Question: How do I extract interaction parameters for sulfur 3p⁴ using Casimir operators?

I have three rounded term energies, made up for an exercise:

E(³P) = 200 cm⁻¹, E(¹D) = 9250 cm⁻¹, E(¹S) = 22150 cm⁻¹,

each with an independent standard error σ = 20 cm⁻¹. My model has four p electrons sharing one radial function, no spin–orbit coupling, and (with ħ = 1)

H = E₀ + 25F Σ(i<j) c₂(i)·c₂(j) + αL².

Here c₂ is √(4π/5) times the rank-2 spherical harmonic, 25F is the quadrupole Slater integral, E₀ is a constant, and α is an effective correction. How does the chain U(3) ⊃ SU(3) ⊃ SO(3) give F and α? Is α distinguishable from zero?

Answer:

Write H in Casimir operators, whose eigenvalues make the inversion linear.

1. The Casimir eigenvalues

For n electrons in a shell l, define tensors vₖ (k = 0, …, 2l) with ⟨l‖vₖ‖l⟩ = √(2k+1), in the 3j convention of the Wigner–Eckart theorem. The sums Vₖ = Σᵢ vₖ(i) generate U(2l+1). Squares mean scalar products.

By 3j orthogonality, the components of the vₖ form a complete orthonormal set of one-electron orbital matrices. Hence

vₖ² = (2k+1)/(2l+1), Σₖ vₖ(i)·vₖ(j) = Pᵢⱼ,

where Pᵢⱼ exchanges the orbitals of two different electrons. Antisymmetry requires Pᵢⱼ = −(1/2 + 2sᵢ·sⱼ), so for total spin S

Σ(i<j) Pᵢⱼ = −n(n−4)/4 − S(S+1).

The U(2l+1) Casimir eigenvalue is therefore

Σₖ Vₖ² = n(2l+1) + 2Σ(i<j) Pᵢⱼ = n(4l+6−n)/2 − 2S(S+1).

Take l = 1 and n = 4. Removing V₀² = n²/3 leaves the SU(3) Casimir,

C = V₁² + V₂² = 20/3 − 2S(S+1).

Since V₁ = L/√2, the SO(3) Casimir is V₁² = L(L+1)/2. The pairs (C, V₁²) are (8/3, 1) for ³P, (20/3, 3) for ¹D and (20/3, 0) for ¹S.

2. The energies

From ⟨1‖c₂‖1⟩ = −√(6/5) we get c₂ = −(√6/5)v₂ within the shell. Subtracting the four one-electron terms from V₂² gives

Σ(i<j) v₂(i)·v₂(j) = (V₂² − 20/3)/2.

Substituting V₂² = C − L(L+1)/2,

E = E₀ + 3F(C − 20/3) + (α − 3F/2)L(L+1),

that is,

E(³P) = E₀ − 15F + 2α,
E(¹D) = E₀ − 9F + 6α,
E(¹S) = E₀.

3. The inversion

Eliminating E₀ yields

F = [−3E(³P) + E(¹D) + 2E(¹S)]/36 = 1471 cm⁻¹,
α = [−3E(³P) + 5E(¹D) − 2E(¹S)]/24 = 56 cm⁻¹.

Both sets of weights sum to zero, so a common calibration offset cancels.

4. The errors

For independent data of equal variance, two linear estimates with weights aᵢ and bᵢ have covariance σ²Σᵢ aᵢbᵢ. Thus

σ(F) = σ√14/36 = 2.1 cm⁻¹,
σ(α) = σ√38/24 = 5.1 cm⁻¹,
cov(F, α) = σ²(9 + 5 − 4)/(36·24).

The correlation coefficient is 10/√(14·38) = 0.43, and the Slater integral is 36771 ± 52 cm⁻¹.

Setting α = 0 would force [E(¹S) − E(³P)]/[E(¹D) − E(³P)] = 5/2. Your data give 2.43, and α lies 11 standard errors above zero, so within this model it is resolved. Because the inversion succeeds for any three energies, reproducing yours does not test the form αL² of the correction.

The interval ratio falls almost linearly from 5/2 as α grows from zero, following (15F − 2α)/(6F + 4α) with F held at 1471 cm⁻¹. It reaches your value of 2.43 at α = 56 cm⁻¹. The vertical lines mark one standard error, 5.1 cm⁻¹, on either side of this crossing, a range that lies well clear of α = 0.

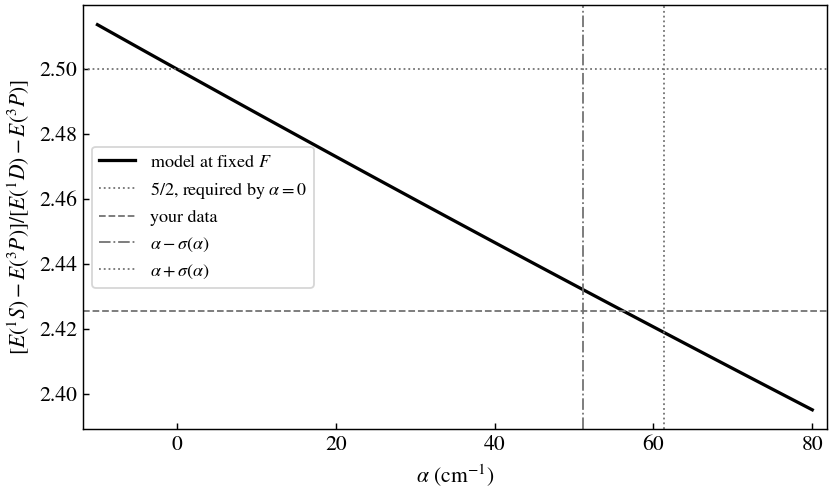

